PROBLEM

A sinusoidal grating of pitch Λ = 1000 nm has been imprinted in a polycarbonate layer of mean thickness h = 2000 nm on a rigid substrate. The mould is removed while the layer is hot. Model the layer as an incompressible Newtonian liquid with assumed viscosity η = 10⁶ Pa s and assumed surface tension γ = 0.03 N/m. The numerical results belong to this model. The ripple amplitude, measured from the mean plane, starts at 10 nm.

(a) Find the decay rate Γ of the ripple for any h.
(b) How long does the amplitude take to fall to 5 nm?
(c) At what thickness would the same grating decay at half the thick-layer rate γk/(2η)? What rate does the thin-film formula γh³k⁴/(3η) give there?

SOLUTION, AS MARGIN COMMENTS

[1] “Shallow ripple.”
The surface is z = h + a(t) cos kx, with k = 2π/Λ and the substrate at z = 0. Terms of second order in ka are dropped; here ka starts at 0.0628. Two things follow. Surface conditions may be imposed at z = h, and the surface moves with the vertical velocity there: da/dt = W(h), where w = W(z) cos kx.

[2] “Stokes flow.”
Inertia and gravity are left out, and γ is uniform. Write u = U(z) sin kx for the horizontal velocity and p = P(z) cos kx for the pressure above ambient. Let s = kz, q = kh, and let a prime mean d/ds.

Continuity: U = −W′.
Horizontal force balance: P = ηk(W‴ − W′).
Vertical force balance: P′ = ηk(W″ − W).

Eliminating P gives W⁗ − 2W″ + W = 0. Its solutions are combinations of cosh s, sinh s, s cosh s and s sinh s.

[3] “No slip.”
At s = 0 both velocities vanish, so W = 0 and W′ = 0. Two combinations survive:

W = A(sinh s − s cosh s) + B s sinh s.

[4] “No shear stress at the free surface.”
The gas exerts no viscous traction, so ∂u/∂z + ∂w/∂x = 0 at z = h. This means W″ + W = 0 at s = q, or

−A q cosh q + B(cosh q + q sinh q) = 0.

It is met by A = C(cosh q + q sinh q) and B = C q cosh q, with one velocity C still free.

[5] “Capillary pressure drives the flow.”
Pressure alone does not balance surface tension; the viscous normal stress enters too. Under a crest the liquid pushes outward, so

P − 2ηkW′ = γk²a at s = q.

With P from [2], the left side is ηk(W‴ − 3W′). Inserting A and B,

W‴ − 3W′ = 2C[(q sinh q + cosh q)(q sinh q − cosh q) − q² cosh² q]
= −2C(cosh² q + q²),

because cosh² q − sinh² q = 1. Hence C = −γka/[2η(cosh² q + q²)].

[6] “The rate follows.”
The same identity reduces the surface velocity to W(h) = C(sinh q cosh q − q). Then da/dt = −Γa, with

Γ = (γk/2η) G(q),
G(q) = (sinh q cosh q − q)/(cosh² q + q²).

This answers (a). Units: (N/m)(1/m)/(Pa s) = 1/s.

[7] “The limits are obvious.”
Differentiation makes them so:

dG/dq = 2q² cosh² q/(cosh² q + q²)².

For small q the slope tends to 2q². Since G(0) = 0, G tends to 2q³/3 and Γ to γh³k⁴/(3η). For the other end, write

1 − G = [q² + q + (1 + e^(−2q))/2]/(cosh² q + q²),

which tends to zero as q grows, so Γ tends to γk/(2η). The slope is positive for q > 0, so G rises steadily from 0 to 1 and takes each value between them once.

[8] “A thick layer.”
For part (b):

k = 2π/(1000 nm) = 6.28 × 10⁶ 1/m
q = kh = 12.6
1 − G = 8.3 × 10⁻⁹
γk/(2η) = (0.03 N/m)(6.28 × 10⁶ 1/m)/(2 × 10⁶ Pa s) = 0.0942 1/s
Γ = 0.0942 1/s

With constant Γ, a(t) = a(0) e^(−Γt), so

t = ln(10 nm/5 nm)/Γ = 7.35 s.

[9] “Between the limits.”
For part (c), set G(q) = 1/2. By [7] there is one root, q = 1.62, so

h = q/k = 258 nm.

The full rate there is 0.0471 1/s. The thin-film formula gives

γh³k⁴/(3η) = 0.268 1/s,

too large by a factor 4q³/3 = 5.68.

The full decay rate follows the thin-film formula in the thinnest layers, then bends over to the thick-layer rate; at the marked thickness h = 258 nm the thin-film formula already lies well above it. The curves give Γ against h on logarithmic axes, with Λ = 1000 nm, η = 10⁶ Pa s and γ = 0.03 N/m held fixed.

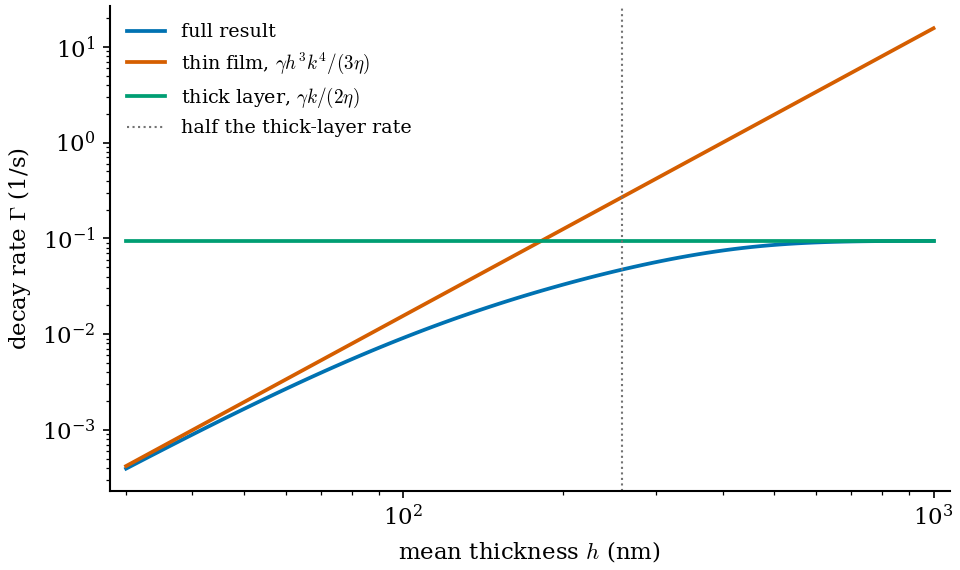

ANSWERS

(a) Γ = (γk/2η)(sinh q cosh q − q)/(cosh² q + q²), q = kh.
(b) 7.35 s.
(c) h = 258 nm; the thin-film formula gives 0.268 1/s instead of 0.0471 1/s.